\section*{Jastrow ground state of the Calogero--Sutherland model}

\textbf{Conventions.} $N\ge 2$ identical bosons of mass $m$ on a ring of length $L$; $x_{jk}=x_j-x_k$, $\theta_{jk}=\pi x_{jk}/L$, $n=N/L$, and
\begin{equation}
H=-\frac{\hbar^2}{2m}\sum_j\partial_j^2+\frac{\hbar^2}{m}\lambda(\lambda-1)\frac{\pi^2}{L^2}\sum_{j<k}\frac{1}{\sin^2\theta_{jk}},\qquad \lambda\ge 1 .
\label{H}
\end{equation}
Admissible states are limits, in norm and energy, of smooth symmetric periodic functions that vanish near every coincidence $x_j=x_k$. Thus $\lambda=1$ means hard-core bosons.

\subsection*{Problem 1: an eigenfunction}
Show that
\begin{equation}
\Phi=\prod_{j<k}|\sin\theta_{jk}|^{\lambda}
\label{Phi}
\end{equation}
is an eigenfunction of $H$ away from coincidences, and find its eigenvalue.

\textbf{Solution.} The logarithmic derivatives are
\begin{equation}
\partial_j\ln\Phi=\frac{\pi\lambda}{L}\sum_{k\ne j}\cot\theta_{jk},\qquad
\partial_j^2\ln\Phi=-\frac{\pi^2\lambda}{L^2}\sum_{k\ne j}\frac{1}{\sin^2\theta_{jk}} .
\label{log}
\end{equation}
Use $\Phi^{-1}\partial_j^2\Phi=\partial_j^2\ln\Phi+(\partial_j\ln\Phi)^2$. In the square, the terms with equal partners contain $\cot^2\theta=1/\sin^2\theta-1$. Summed over $j$ they give
\begin{equation}
\frac{\pi^2\lambda^2}{L^2}\Big[2\sum_{j<k}\frac{1}{\sin^2\theta_{jk}}-N(N-1)\Big].
\end{equation}
The terms with different partners group into triples. For angles with $\alpha+\beta+\gamma=0$,
\begin{equation}
\cot\alpha\cot\beta+\cot\beta\cot\gamma+\cot\gamma\cot\alpha=1 .
\end{equation}
Put $\alpha=\theta_{ab}$, $\beta=\theta_{bc}$, $\gamma=\theta_{ca}$. Since $\cot$ is odd,
\begin{equation}
\cot\theta_{ab}\cot\theta_{ac}+\cot\theta_{ba}\cot\theta_{bc}+\cot\theta_{ca}\cot\theta_{cb}=-1 .
\end{equation}
Each product occurs twice in the squares, so the $N(N-1)(N-2)/6$ triples contribute $-(\pi^2\lambda^2/L^2)\,N(N-1)(N-2)/3$. Altogether
\begin{equation}
\frac{1}{\Phi}\sum_j\partial_j^2\Phi=\frac{\pi^2}{L^2}\Big[2\lambda(\lambda-1)\sum_{j<k}\frac{1}{\sin^2\theta_{jk}}-\frac{\lambda^2N(N^2-1)}{3}\Big].
\end{equation}
Multiplication by $-\hbar^2/2m$ turns the first term into minus the potential. Hence $H\Phi=E_0\Phi$ with
\begin{equation}
E_0=\frac{\hbar^2\pi^2\lambda^2N(N^2-1)}{6mL^2}.
\label{E0}
\end{equation}

\subsection*{Problem 2: it is the ground state}
Show that no admissible state has an energy below $E_0$.

\textbf{Solution.} Write $\psi=\Phi f$, with $f$ smooth and zero near coincidences. From $H\Phi=E_0\Phi$,
\begin{equation}
(H-E_0)\Phi f=-\frac{\hbar^2}{2m}\frac{1}{\Phi}\sum_j\partial_j\big(\Phi^2\partial_jf\big).
\label{conj}
\end{equation}
Integration by parts leaves no boundary term:
\begin{equation}
\langle\psi|H-E_0|\psi\rangle=\frac{\hbar^2}{2m}\sum_j\int\Phi^2|\partial_jf|^2\,d^Nx\ge 0 .
\label{pos}
\end{equation}
The bound passes to limits, hence to all admissible states.

It is attained by $\Phi$. Take for $f$ a symmetric cutoff that rises from 0 to 1 while the smallest pair distance grows from $\delta$ to $2\delta$. There $|\partial_jf|^2$ is of order $\delta^{-2}$, $\Phi^2$ is at most of order $\delta^{2\lambda}$, and the volume is of order $\delta$. The right side of \eqref{pos} is then at most of order $\delta^{2\lambda-1}$, which vanishes as $\delta\to0$. Equality in \eqref{pos} requires constant $f$ within an ordering of the particles, and Bose symmetry connects the orderings. The ground state is therefore $\Phi$, up to a factor.

\subsection*{Problem 3: sound velocity from a density wave}
Let $z_j=e^{2\pi i x_j/L}$. Show that $\Phi\sum_jz_j$ is an eigenstate, and obtain the sound velocity $v$ from its energy.

\textbf{Solution.} Insert $f=\sum_jz_j$ in \eqref{conj}. The second derivatives give $\sum_j\partial_j^2f=-(2\pi/L)^2f$. With $\cot\theta_{jk}=i(z_j+z_k)/(z_j-z_k)$,
\begin{equation}
2\sum_j(\partial_j\ln\Phi)\,\partial_jf=\frac{4\pi^2i\lambda}{L^2}\sum_{j<k}\cot\theta_{jk}\,(z_j-z_k)=-\frac{4\pi^2\lambda}{L^2}(N-1)f .
\end{equation}
The excitation energy is
\begin{equation}
\varepsilon=\frac{\hbar^2}{2m}\Big(\frac{2\pi}{L}\Big)^2\big[1+\lambda(N-1)\big].
\label{eps}
\end{equation}
The state carries momentum $2\pi\hbar/L$, because $\Phi$ is translation invariant and $f$ gains the phase $e^{2\pi ia/L}$ under $x_j\to x_j+a$. At fixed $n$,
\begin{equation}
v=\lim_{L\to\infty}\frac{\varepsilon L}{2\pi\hbar}=\frac{\pi\hbar\lambda n}{m}.
\label{v}
\end{equation}

\subsection*{Problem 4: Luttinger parameter}
Take as premise that long waves obey
\begin{equation}
H_{\rm LL}=\frac{\hbar v}{2\pi}\int dx\Big[K(\partial_x\vartheta)^2+\frac{1}{K}(\partial_x\varphi)^2\Big],
\end{equation}
with density $n-\partial_x\varphi/\pi$ and flow velocity $\hbar\partial_x\vartheta/m$. Find $K$, and recover $v$ from the compressibility.

\textbf{Solution.} A uniform flow $u=\hbar\partial_x\vartheta/m$ costs $mnu^2/2$ per length, by Galilean invariance. A uniform density change $\delta n$ costs $e''(n)\,\delta n^2/2$, where $e=\lim E_0/L$. Comparison with $H_{\rm LL}$ gives
\begin{equation}
vK=\frac{\pi\hbar n}{m},\qquad \frac{v}{K}=\frac{e''(n)}{\pi\hbar}.
\end{equation}
From \eqref{E0},
\begin{equation}
e(n)=\frac{\pi^2\hbar^2\lambda^2n^3}{6m},\qquad e''(n)=\frac{\pi^2\hbar^2\lambda^2n}{m}.
\label{e}
\end{equation}
The product of the two relations gives $v=\pi\hbar\lambda n/m$, in agreement with \eqref{v}. Their quotient gives
\begin{equation}
K=\frac{1}{\lambda}.
\end{equation}

\subsection*{Problem 5: from particles to surface steps}
Steps on a vicinal surface run along $y$ at positions $x_j(y)$ without crossing. Each has stiffness $\tilde\beta$; a pair at distance $x$ repels with energy $A/x^2$ per length, $A\ge0$. The pattern has period $L$ in $x$. For small slopes the weight of a configuration is
\begin{equation}
\exp\Big\{-\frac{1}{k_BT}\int dy\Big[\frac{\tilde\beta}{2}\sum_j\Big(\frac{dx_j}{dy}\Big)^2+\sum_{j<k}V(x_{jk})\Big]\Big\}.
\end{equation}
Find the distribution of the $x_j$ on a line $y=\text{const}$ far from both ends of the steps.

\textbf{Solution.} The sum over periodic images is
\begin{equation}
V(x)=\sum_{p=-\infty}^{\infty}\frac{A}{(x+pL)^2}=\frac{A\pi^2}{L^2\sin^2(\pi x/L)} .
\end{equation}
The images of a step itself add a constant, which cancels in the distribution. Over a slice $dy$ each step makes a Gaussian displacement of variance $k_BT\,dy/\tilde\beta$. The slice therefore acts as $1-\mathcal H\,dy/k_BT$, up to normalisation, with
\begin{equation}
\mathcal H=-\frac{(k_BT)^2}{2\tilde\beta}\sum_j\partial_j^2+\sum_{j<k}V(x_{jk}).
\end{equation}
This is \eqref{H} with $\hbar\to k_BT$ and $m\to\tilde\beta$, provided
\begin{equation}
\lambda(\lambda-1)=\frac{A\tilde\beta}{(k_BT)^2},\qquad
\lambda=\frac12\Big[1+\sqrt{1+\frac{4A\tilde\beta}{(k_BT)^2}}\Big].
\label{lam}
\end{equation}
Many slices on either side project on the ground state. Each side supplies one factor $\Phi$, so the distribution is proportional to
\begin{equation}
\Phi^2=\prod_{j<k}|\sin\theta_{jk}|^{2\lambda}.
\end{equation}
As the width $\ell$ of one terrace tends to zero, its probability density is proportional to $\ell^{2\lambda}$.

\subsection*{Problem 6: terrace widths on a model of vicinal Si(111)}
Model the steps on vicinal Si(111) at 1173\,K with mean terrace width $\bar\ell=$ 8\,nm. The stiffness $\tilde\beta=$ 40\,meV/\AA\ and the repulsion $A=$ 0.4\,eV\,\AA\ are assumed parameters, and so is a lateral period of three steps, $L=3\bar\ell$, for the width distribution. Find $\lambda$, the standard deviation $\sigma$ of the terrace width, and the quantities that correspond to $v$, $K$ and $e$ in an infinite array of the same density.

\textbf{Solution.} Here $k_BT=$ 101\,meV and $A\tilde\beta/(k_BT)^2=$ 1.57. Equation \eqref{lam} gives $\lambda=$ 1.85. The exponent of the density at small widths is $2\lambda=$ 3.70. In the limit of small widths, halving the width multiplies the density by 0.0772; for $A=0$, where $\lambda=1$, the factor is $1/4$.

Let the three widths be $aL$, $(1-a)tL$ and $(1-a)(1-t)L$, with $0<a,t<1$. The Jacobian is proportional to $1-a$. Define
\begin{equation}
M_k=\int_0^1\!da\int_0^1\!dt\,(1-a)\,a^k\big[\sin(\pi a)\sin(\pi(1-a)t)\sin(\pi(1-a)(1-t))\big]^{2\lambda}.
\end{equation}
The three terraces are equivalent, so $M_1/M_0=1/3$, and
\begin{equation}
\sigma=3\bar\ell\,\sqrt{\frac{M_2}{M_0}-\frac19}.
\end{equation}

\begin{center}
\begin{tabular}{lccc}
 & $\lambda$ & $\sigma$ (nm) & $\sigma/\bar\ell$\\
\hline
with repulsion $A$ & 1.85 & 2.53 & 0.316\\
$A=0$, no crossing & 1 & 3.18 & 0.398
\end{tabular}
\end{center}

The repulsion narrows the distribution in this model.

Integrating $\Phi^2$ over the division of the other two terraces gives the probability density of one terrace width, plotted here for the three-step period at 1173 K, with $\bar\ell=$ 8 nm and $\tilde\beta=$ 40 meV/Å. With $A=$ 0.4 eV Å the density is lower at small and large widths and higher around the mean than with $A=0$.

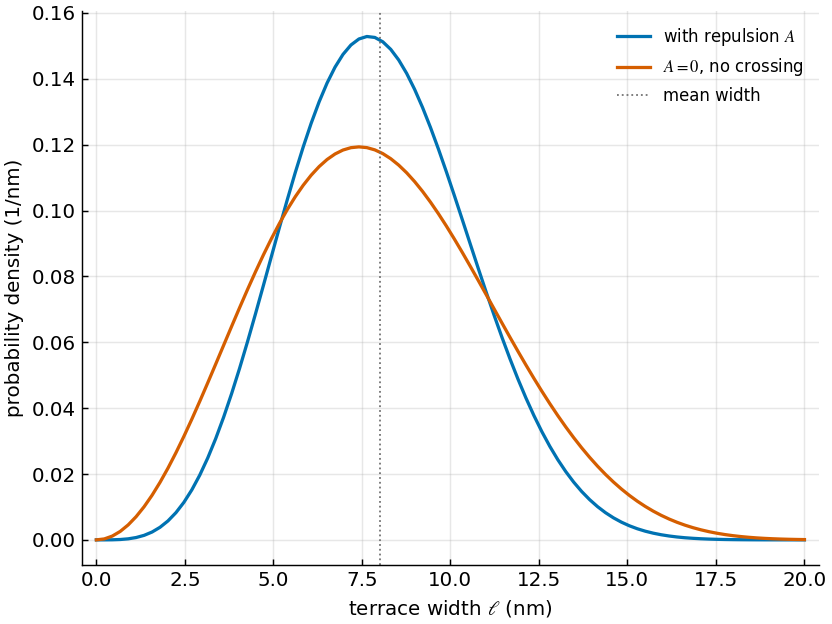

For the infinite array, $n=1/\bar\ell$. The velocity becomes the dimensionless ratio
\begin{equation}
v\to\frac{\pi\lambda k_BT}{\tilde\beta\,\bar\ell},
\end{equation}
with value 0.183, and $K=1/\lambda=$ 0.541. The cubic term of the free energy per projected area follows from \eqref{e}:
\begin{equation}
f_3=\frac{\pi^2\lambda^2(k_BT)^2}{6\tilde\beta\,\bar\ell^{\,3}} .
\end{equation}
Its value is 0.280\,meV/nm$^2$. The line free energy of isolated steps is a separate term, linear in $n$.